Dear colleague,

You asked where the integers in the tetrahedron entropy of an alloy come from, and what they imply for Fe--Al with its A2, B2 and D0$_3$ arrangements. The derivation below treats the bcc lattice and, by the same rule, the fcc lattice. It then applies the bcc formula to the composition Fe$_3$Al.

\section*{1. Premises and notation}

The crystal has $N$ sites and periodic boundaries, and it is large enough that the neighbour vectors used below lead to distinct sites. Each site carries one atom, Fe or Al. A cluster is a non-empty set of sites, $|\alpha|$ is its number of sites, and $p_\alpha$ is the probability distribution of the occupations on cluster $\alpha$. With $k$ the Boltzmann constant, define
\begin{equation}
L_\alpha=\sum p_\alpha\ln p_\alpha ,\qquad S_\alpha=-kL_\alpha ,\qquad 0\ln 0=0 .
\end{equation}
The configurational entropy $S$ of the crystal is $S_\Lambda$, where $\Lambda$ is the set of all sites.

Let $\mathcal F$ be the family of all nearest-neighbour tetrahedra of the lattice (specified in Sections 3 and 4) together with all their non-empty subsets. A subset of a member of $\mathcal F$ is therefore again a member.

\section*{2. The rule for the coefficients}

Assign to each cluster the part of its entropy that its proper subclusters do not already contain:
\begin{equation}
\hat S_\beta=\sum_{\gamma\subseteq\beta}(-1)^{|\beta|-|\gamma|}S_\gamma .
\label{mob}
\end{equation}
Summing these parts over all subclusters of $\alpha$ gives
\begin{equation}
\sum_{\beta\subseteq\alpha}\hat S_\beta
=\sum_{\gamma\subseteq\alpha}S_\gamma\sum_{\gamma\subseteq\beta\subseteq\alpha}(-1)^{|\beta|-|\gamma|}=S_\alpha .
\end{equation}
The last step holds because the inner sum is $(1-1)^{|\alpha|-|\gamma|}$ by the binomial theorem. It equals 1 for $\gamma=\alpha$ and vanishes otherwise. For $\alpha=\Lambda$ this expresses $S$ as a sum of $\hat S_\beta$ over all clusters.

The tetrahedron approximation is the premise that $\hat S_\beta=0$ for every cluster outside $\mathcal F$. Inserting (\ref{mob}) into the remaining sum gives
\begin{equation}
S=\sum_{\beta\in\mathcal F}\hat S_\beta=\sum_{\gamma\in\mathcal F}a_\gamma S_\gamma ,\qquad
a_\gamma=\sum_{\beta\in\mathcal F,\;\beta\supseteq\gamma}(-1)^{|\beta|-|\gamma|} .
\label{adef}
\end{equation}

These $a_\gamma$ are the Kikuchi--Barker coefficients, counted per cluster. They obey a convenient sum rule. For any $\beta\in\mathcal F$,
\begin{equation}
\sum_{\gamma\in\mathcal F,\;\gamma\supseteq\beta}a_\gamma
=\sum_{\delta\in\mathcal F,\;\delta\supseteq\beta}\;\sum_{\beta\subseteq\gamma\subseteq\delta}(-1)^{|\delta|-|\gamma|}=1 ,
\end{equation}
since the inner sum is again zero unless $\delta=\beta$. Separating the term $\gamma=\beta$ turns this into a recursion from large clusters to small ones:
\begin{equation}
a_\beta=1-\sum_{\gamma\in\mathcal F,\;\gamma\supset\beta}a_\gamma .
\label{rec}
\end{equation}
A tetrahedron has no larger cluster above it in $\mathcal F$, so its coefficient is 1. For the others we need to know how many larger clusters contain a given one.

If class $t$ has $n_t$ clusters per site and $L_t$ denotes the average of $L_\alpha$ over that class, then
\begin{equation}
\frac{S}{Nk}=-\sum_t n_t a_t L_t .
\label{class}
\end{equation}
The average matters in ordered phases, where clusters of one geometrical class can have different occupations.

\section*{3. Counting on the bcc lattice}

Take the cubic edge as the unit of length. A site has 8 nearest neighbours (nn) at $(\pm\frac12,\pm\frac12,\pm\frac12)$ and 6 next-nearest neighbours (nnn) at $(\pm1,0,0)$ and permutations. Each pair is shared by two sites, so there are 4 nn pairs and 3 nnn pairs per site.

Consider the nnn pair $(0,0,0)$, $(1,0,0)$. Its common nearest neighbours are the four points $(\frac12,\pm\frac12,\pm\frac12)$, which form a square of side 1. The sides of that square are themselves nnn pairs.

\emph{Triangles.} The nnn pair plus one corner of the square is a triangle with one nnn edge and two nn edges. There are four triangles on each nnn pair, hence $3\cdot4=12$ per site.

\emph{Tetrahedra.} The nnn pair plus one side of the square is a tetrahedron with two opposite nnn edges and four nn edges. There are four tetrahedra on each nnn pair, and each tetrahedron contains two such pairs, hence $3\cdot4/2=6$ per site. Each of its faces contains one complete nnn edge, so each face is a triangle of the kind just counted.

A corner of the square belongs to two of its sides, so each triangle lies in 2 tetrahedra. The other containment numbers follow by counting incidences, because all sites are equivalent by symmetry, as are all nn pairs and all nnn pairs:

\begin{center}
\begin{tabular}{lcccc}
contained in: & tetrahedra & triangles & nn pairs & nnn pairs\\
triangle & 2 & -- & -- & --\\
nn pair & $6\cdot4/4=6$ & $12\cdot2/4=6$ & -- & --\\
nnn pair & $6\cdot2/3=4$ & $12\cdot1/3=4$ & -- & --\\
point & $6\cdot4=24$ & $12\cdot3=36$ & 8 & 6
\end{tabular}
\end{center}

The recursion (\ref{rec}) now gives, in order,
\begin{align}
a_{\rm tet}&=1, & a_{\rm tri}&=1-2=-1,\nonumber\\
a_{\rm nn}&=1-6+6=1, & a_{\rm nnn}&=1-4+4=1,\nonumber\\
a_{\rm pt}&=1-24+36-8-6=-1 . &&
\end{align}
Multiplication by the numbers of clusters per site, as in (\ref{class}), yields the bcc entropy
\begin{equation}
\boxed{\;\frac{S}{Nk}=-\bigl[\,6L_{\rm tet}-12L_{\rm tri}+4L_{\rm nn}+3L_{\rm nnn}-L_{\rm pt}\bigr]\;}
\label{bcc}
\end{equation}

\section*{4. The same rule on the fcc lattice}

Here a site has 12 nearest neighbours, so there are 6 nn pairs per site. The pair $(0,0,0)$, $(\frac12,\frac12,0)$ has four common nearest neighbours: $(\frac12,0,\pm\frac12)$ and $(0,\frac12,\pm\frac12)$. Two of these four are nearest neighbours of each other when their third coordinates agree, and not otherwise.

Each pair therefore lies in 4 triangles and in 2 regular tetrahedra. A triangle has three edges and a tetrahedron six, which gives $6\cdot4/3=8$ triangles and $6\cdot2/6=2$ tetrahedra per site. Each triangle lies in 1 tetrahedron, because each common neighbour has one partner. A point lies in 8 tetrahedra, 24 triangles and 12 pairs. Hence
\begin{equation}
a_{\rm tet}=1,\quad a_{\rm tri}=1-1=0,\quad a_{\rm nn}=1-2-0=-1,\quad a_{\rm pt}=1-8-0+12=5 ,
\end{equation}
and the fcc entropy is
\begin{equation}
\boxed{\;\frac{S}{Nk}=-\bigl[\,2L_{\rm tet}-6L_{\rm nn}+5L_{\rm pt}\bigr]\;}
\end{equation}
The triangle term drops out on fcc and stays on bcc because an fcc triangle is a face of one tetrahedron, whereas a bcc triangle is shared by two.

Both formulas can be checked on a random alloy, in which the sites are independent and equally occupied on average. There a cluster of $n$ sites has $L=nL_{\rm pt}$. The brackets become $(24-36+8+6-1)L_{\rm pt}$ for bcc and $(8-12+5)L_{\rm pt}$ for fcc. Both equal $L_{\rm pt}$, so $S/Nk=-L_{\rm pt}$, the ideal entropy of mixing.

\section*{5. Fe$_3$Al: what the bcc formula becomes}

Divide the bcc lattice into two simple cubic sublattices, I (cube corners) and II (cube centres). Every nn pair joins I to II, and every nnn pair lies within one sublattice. Divide II further into II$'$ and II$''$, so that every nnn pair inside II joins II$'$ to II$''$. At the composition Fe$_3$Al the three arrangements are as follows. In A2 all sites are equivalent. In B2 the sublattices I and II differ, while II$'$ and II$''$ have equal occupations. In D0$_3$ the sublattices II$'$ and II$''$ differ as well.

To follow the step from B2 to D0$_3$, I take a model in which sublattice I is completely filled with Fe. Sublattice II is then half Fe and half Al. Let $\sigma=+1$ denote Fe and $\sigma=-1$ denote Al, and let the energy be
\begin{equation}
E=J_1\sum_{\rm nn}\sigma\sigma'+J_2\sum_{\rm nnn}\sigma\sigma' ,\qquad J_2>0 .
\end{equation}
Positive $J_2$ favours unlike next-nearest neighbours. The $J_1$ term is constant here: every nn pair has $\sigma=+1$ on its I site, and the sum of $\sigma$ over II is fixed at zero. The I--I pairs are constant too.

A site with certain occupation adds nothing to $L$, so each cluster reduces to its part on II. Write $\lambda_2$ for the $L$ of a II$'$--II$''$ nnn pair and $\lambda_1$ for the $L$ of a II site. The terms of (\ref{bcc}) become:
\begin{itemize}
\item each tetrahedron has one nnn edge in I and one in II, so $L_{\rm tet}=\lambda_2$;
\item half of the triangles have their nnn edge in II and half in I, so $L_{\rm tri}=\frac12\lambda_2+\frac12\lambda_1$;
\item each nn pair has one site in II, so $L_{\rm nn}=\lambda_1$;
\item half of the nnn pairs and half of the points lie in II, so $L_{\rm nnn}=\frac12\lambda_2$ and $L_{\rm pt}=\frac12\lambda_1$.
\end{itemize}
Collecting terms,
\begin{equation}
-\frac{S}{Nk}=6\lambda_2-6\lambda_2-6\lambda_1+4\lambda_1+\tfrac32\lambda_2-\tfrac12\lambda_1
=\tfrac12\bigl(3\lambda_2-5\lambda_1\bigr) .
\label{red}
\end{equation}
This is the Bethe pair entropy of a simple cubic lattice with coordination number $z=6$, namely $\frac z2\lambda_2-(z-1)\lambda_1$ per II site.

\section*{6. The B2--D0$_3$ transition of the model}

Let the mean of $\sigma$ be $m$ on II$'$ and $-m$ on II$''$, and let $c$ be the mean of $\sigma\sigma'$ on a II$'$--II$''$ pair. B2 has $m=0$. Exchanging II$'$ and II$''$ reverses $m$, so $m\ge0$ suffices. The pair probabilities, with the II$'$ site named first, are
\begin{equation}
p_{++}=p_{--}=\frac{1+c}4,\qquad p_{+-}=\frac{1-c+2m}4,\qquad p_{-+}=\frac{1-c-2m}4 .
\end{equation}
With $\kappa=J_2/kT$ and three II--II pairs per II site, the free energy per II site, apart from constants and in units of $kT$, is
\begin{equation}
\varphi(m,c)=3\kappa c+3\lambda_2-5\lambda_1 .
\end{equation}

\emph{Minimum in $c$.} Since $\lambda_1$ does not depend on $c$,
\begin{equation}
\frac{\partial\varphi}{\partial c}=3\kappa+\frac34\ln\frac{p_{++}p_{--}}{p_{+-}p_{-+}} .
\end{equation}
For fixed $m<1$ this rises monotonically from $-\infty$ at $c=-1$ to $+\infty$ at $c=1-2m$. There is thus one minimum $c(m)$, given by
\begin{equation}
\frac{(1+c)^2}{(1-c)^2-4m^2}=e^{-4\kappa} .
\label{cm}
\end{equation}
At $m=0$ this gives $c=-\tanh\kappa$.

\emph{Slope in $m$.} Let $g(m)=\varphi(m,c(m))$. Because $\partial\varphi/\partial c=0$ along $c(m)$,
\begin{equation}
g'(m)=\frac32\ln\frac{p_{+-}}{p_{-+}}-\frac52\ln\frac{1+m}{1-m} .
\label{slope}
\end{equation}
Put $m=\tanh u$ with $u>0$. A zero of $g'$ requires $p_{+-}/p_{-+}=e^{10u/3}$. Since $p_{+-}-p_{-+}=m$ and $p_{+-}+p_{-+}=(1-c)/2$, this means
\begin{equation}
1-c=\frac{2\tanh u}{\tanh(5u/3)} .
\label{cu}
\end{equation}
Then $(1-c)^2-4m^2=4\tanh^2u/\sinh^2(5u/3)$, and the positive root of (\ref{cm}) is
\begin{equation}
e^{-2\kappa}=\frac{(1+c)\sinh(5u/3)}{2\tanh u}
=\frac{\sinh(5u/3)}{\tanh u}-\cosh\frac{5u}3
=\frac{\sinh(2u/3)}{\sinh u} .
\label{order}
\end{equation}
The logarithmic derivative of the right-hand side is $\frac23\coth\frac{2u}3-\coth u$. It is negative because $x\coth x$ increases for $x>0$. The right-hand side therefore falls steadily from $2/3$ at $u\to0$ to $0$ at $u\to\infty$. Equation (\ref{order}) has one solution $u>0$ if $e^{-2\kappa}<2/3$ and none otherwise.

\emph{Which state is the minimum.} Near $m=1$ we have $p_{--}\le(1-m)/2$ and $p_{+-}\ge m$. With (\ref{cm}) in the form $p_{-+}=e^{4\kappa}p_{--}^2/p_{+-}$, the first term of (\ref{slope}) is at least $3\ln[1/(1-m)]$ plus a bounded quantity. The second is $-\frac52\ln[1/(1-m)]$ plus a bounded quantity. Hence $g'\to+\infty$ as $m\to1$.

If $e^{-2\kappa}\ge2/3$, $g'$ has no zero for $0<m<1$ and is positive throughout, so B2 is the minimum. For the other case, note that $c(m)$ is even in $m$, so $c'(0)=0$ and
\begin{equation}
g''(0)=\frac{6}{1-c(0)}-5=\frac6{1+\tanh\kappa}-5 .
\end{equation}
This is negative when $\tanh\kappa>1/5$, which is the same condition as $e^{-2\kappa}<2/3$. The slope then starts negative, ends positive and changes sign once, so the minimum is the D0$_3$ state of (\ref{order}). Its $m$ goes continuously to zero at
\begin{equation}
\boxed{\;kT_c=\frac{2J_2}{\ln(3/2)}\;}
\end{equation}

\section*{7. Numbers for the Fe$_3$Al model}

Take an assumed coupling $J_2$ of 15 meV, a parameter of the model. The transition temperature is then 859 K. At $T_c$ the B2 phase has $c=-1/5$, so on II the like pairs have probabilities $1/5$ each and the unlike pairs $3/10$ each.

Now choose a temperature of 700 K, which lies below $T_c$. Equation (\ref{order}) gives $u$ = 1.02, hence $m$ = 0.770, and (\ref{cu}) gives $c$ = −0.646. The fraction of II$''$ sites occupied by Al is $(1+m)/2$, or 88.5 per cent. Equation (\ref{red}) supplies the entropies of the B2 and D0$_3$ states, and (\ref{bcc}) that of random A2:

\begin{center}
\begin{tabular}{ll}
State at composition Fe$_3$Al & $S/Nk$\\
A2, random on all sites & 0.562\\
B2, I all Fe, II random & 0.347\\
B2, I all Fe, equilibrium at $T_c$ & 0.316\\
D0$_3$, I all Fe, equilibrium at 700 K & 0.168\\
D0$_3$, perfect order & 0
\end{tabular}
\end{center}

The second and third rows have the same site occupations. Their difference, 0.0302 $k$ per atom, is the entropy removed by pair correlations on sublattice II. A formula built from site occupations alone would assign the two states the same entropy; the pair term in (\ref{red}) separates them.

With pair correlations included, the entropy lies below the value from site occupations alone on both sides of $T_c$. The figure shows the two against temperature for the same equilibrium $m$, with sublattice I all Fe and $J_2$ fixed at 15 meV. Above $T_c$ the site-only value is constant, while the entropy from (\ref{red}) still rises as the correlations weaken; below $T_c$ both fall as D0$_3$ order grows.

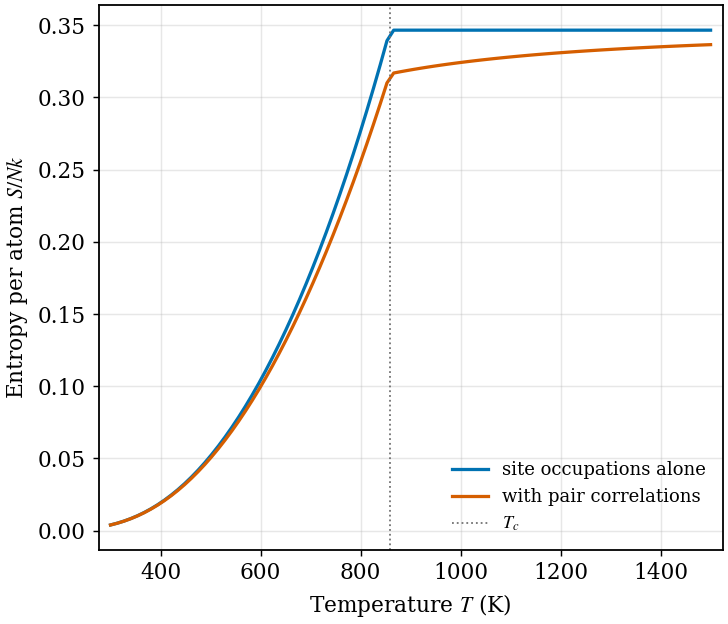

With best regards